## Ellipsometric inversion for a bare absorbing surface: limits and scaling

**Premises.** Light falls from vacuum at angle $0<\theta<\pi/2$ on a sharp, plane interface with a homogeneous, isotropic, local, non-magnetic medium. The time factor is $e^{-i\omega t}$, so $\varepsilon=\varepsilon_1+i\varepsilon_2$ with $\varepsilon_2\ge0$. Write $s=\sin\theta$, $c=\cos\theta$, $T=\sin\theta\tan\theta$ and $q=\sqrt{\varepsilon-s^2}$ with $\operatorname{Im}q\ge0$ and $\operatorname{Re}q\ge0$. The Fresnel convention is

$$r_p=\frac{\varepsilon c-q}{\varepsilon c+q},\qquad r_s=\frac{c-q}{c+q},\qquad \rho=\frac{r_p}{r_s}=\tan\psi\,e^{i\Delta},$$

which gives $\rho\to-1$ at normal incidence.

### Results

$$\boxed{\varepsilon=s^2\left[1+\tan^2\theta\left(\frac{1-\rho}{1+\rho}\right)^2\right]}\qquad \rho=\frac{1-u}{1+u},\quad u=\frac qT .$$

**Dimensional analysis.** Frequency and light speed form one length, and the interface supplies no second one. At fixed $\varepsilon$ the frequency therefore drops out, and $\rho$ depends on $\varepsilon$ and $\theta$ through the single group $u$.

**Regimes.** Angles are in radians, and $\beta=\pi/2-\theta$. Other parameters stay fixed.

| Limit | $\rho$ with leading correction | Crossover scale |
|---|---|---|
| $\theta\to0$, $\varepsilon\ne0$ | $-1+2\theta^2/\sqrt\varepsilon$ | $\theta\sim\min(1,\lvert\varepsilon\rvert^{1/2})$ |
| $\beta\to0$, $\varepsilon\ne1$ | $1-2\beta\sqrt{\varepsilon-1}$ | $\beta\sim\min(\lvert\varepsilon-1\rvert^{1/2},\lvert\varepsilon-1\rvert^{-1/2})$ |
| $\lvert\varepsilon\rvert\to\infty$ | $-1+2T/\sqrt\varepsilon-2T^2/\varepsilon$ | $\lvert\varepsilon\rvert\sim\max(s^2,T^2)$ |
| $\varepsilon\to1$ | $-\cos2\theta-(\varepsilon-1)s^2$ | $\lvert\varepsilon-1\rvert\sim c^2$ |
| $\varepsilon\to0$ | $\dfrac{\tan\theta-i}{\tan\theta+i}+\dfrac{i\varepsilon\tan\theta}{s^2(\tan\theta+i)^2}$ | $\lvert\varepsilon\rvert\sim s^2$ |
| $\varepsilon_2\to0$, $\varepsilon_1>s^2$ | $\dfrac{T-q_0}{T+q_0}-\dfrac{i\varepsilon_2T}{q_0(T+q_0)^2}$, $\;q_0=\sqrt{\varepsilon_1-s^2}$ | $\varepsilon_2\sim\varepsilon_1-s^2$ |
| $\varepsilon_2\to\infty$ | $-1+2Te^{-i\pi/4}/\sqrt{\varepsilon_2}+2iT^2/\varepsilon_2$ | $\varepsilon_2\sim\max(\lvert\varepsilon_1\rvert,s^2,T^2)$ |

**Central crossover.** For $\varepsilon_2>0$, $\Delta=-90^\circ$ exactly when $\lvert u\rvert=1$. For $\varepsilon_1\ge1$ this happens at one angle $\theta_P$. With $\varphi=\arg\varepsilon$ and $\lvert\varepsilon\rvert\to\infty$,

$$\cos^2\theta_P=\frac1{\lvert\varepsilon\rvert}\left[1-\frac{2-\cos\varphi}{\lvert\varepsilon\rvert}+O(\lvert\varepsilon\rvert^{-2})\right].$$

### Numbers

For a model absorbing semiconductor at 3 eV and θ = 67°, take the made-up reading ψ = 25°, Δ = −153°.

| Quantity | Value |
|---|---|
| $\varepsilon_1$ | 14.5 |
| $\varepsilon_2$ | 20.9 |
| $\lvert u\rvert$ | 2.30 |
| $\theta_P$ from $\lvert u\rvert=1$ | 78.9° |
| $\theta_P$ from the expansion | 78.9° |
| Error $\lvert\delta\rho\rvert$, large-$\lvert\varepsilon\rvert$ form through $\varepsilon^{-1/2}$ | 0.258 |
| Error $\lvert\delta\rho\rvert$, same form through $\varepsilon^{-1}$ | 0.122 |

The reading lies on the side $\lvert u\rvert>1$, below $\theta_P$, and the second correction reduces the error.

Where does the reading lie relative to the central crossover? The plot shows $\Delta$ against $\theta$ with the permittivity held at the inverted values $\varepsilon_1$ = 14.5 and $\varepsilon_2$ = 20.9. The phase rises slowly at first, passes the reading at 67°, and then climbs steeply through −90° at $\theta_P$ = 78.9°.

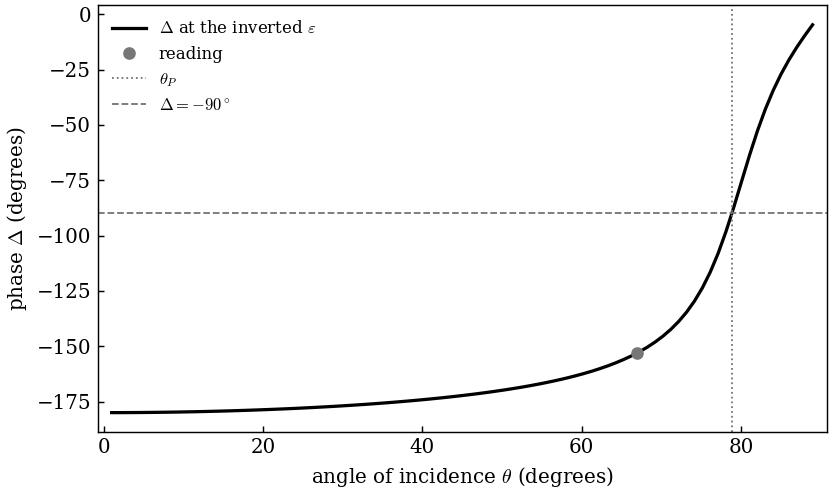

### Proofs

**Inversion.** Since $\varepsilon=q^2+s^2$ and $c^2+s^2=1$,

$$\varepsilon c\mp q=(cq\mp s^2)(q\mp c).$$

Division by $r_s$ leaves $\rho=(s^2-cq)/(s^2+cq)=(T-q)/(T+q)$. Hence $u=(1-\rho)/(1+\rho)$, and $\varepsilon=s^2+T^2u^2$ is the boxed result. The square removes any choice of root.

**Large and small $u$.** Expansion gives $\rho=-1+2/u-2/u^2+\dots$ and $\rho=1-2u+\dots$. Insert $u\simeq\sqrt\varepsilon/\theta^2$ for small $\theta$, $u\simeq\beta\sqrt{\varepsilon-1}$ for small $\beta$, and $u\simeq\sqrt\varepsilon/T$ for large $\lvert\varepsilon\rvert$. The last row of the regimes follows with $\varepsilon\simeq i\varepsilon_2$.

**Regular points.** From $\delta q=\delta\varepsilon/(2q)$,

$$\delta\rho=-\frac{T\,\delta\varepsilon}{q(T+q)^2}.$$

Use $q=c$, $T+c=1/c$ at $\varepsilon=1$; $q=is$ at $\varepsilon=0$; and $q=q_0$, $\delta\varepsilon=i\varepsilon_2$ for weak absorption. The crossover scales mark where an expansion parameter reaches order one.

**Central crossover.** $\operatorname{Re}\rho=(1-\lvert u\rvert^2)/\lvert1+u\rvert^2$, while $\varepsilon_2>0$ makes $\operatorname{Im}u>0$ and $\operatorname{Im}\rho<0$. With $x=s^2$, $\lvert u\rvert^2=\lvert\varepsilon-x\rvert(1-x)/x^2$. For $\varepsilon_1\ge1$ it falls monotonically from infinity to zero, so it equals 1 once. Setting $y=1-x$ gives $y\lvert\varepsilon-1+y\rvert=(1-y)^2$, hence $y(\lvert\varepsilon\rvert-\cos\varphi+2)=1+O(\lvert\varepsilon\rvert^{-2})$, which is the stated expansion.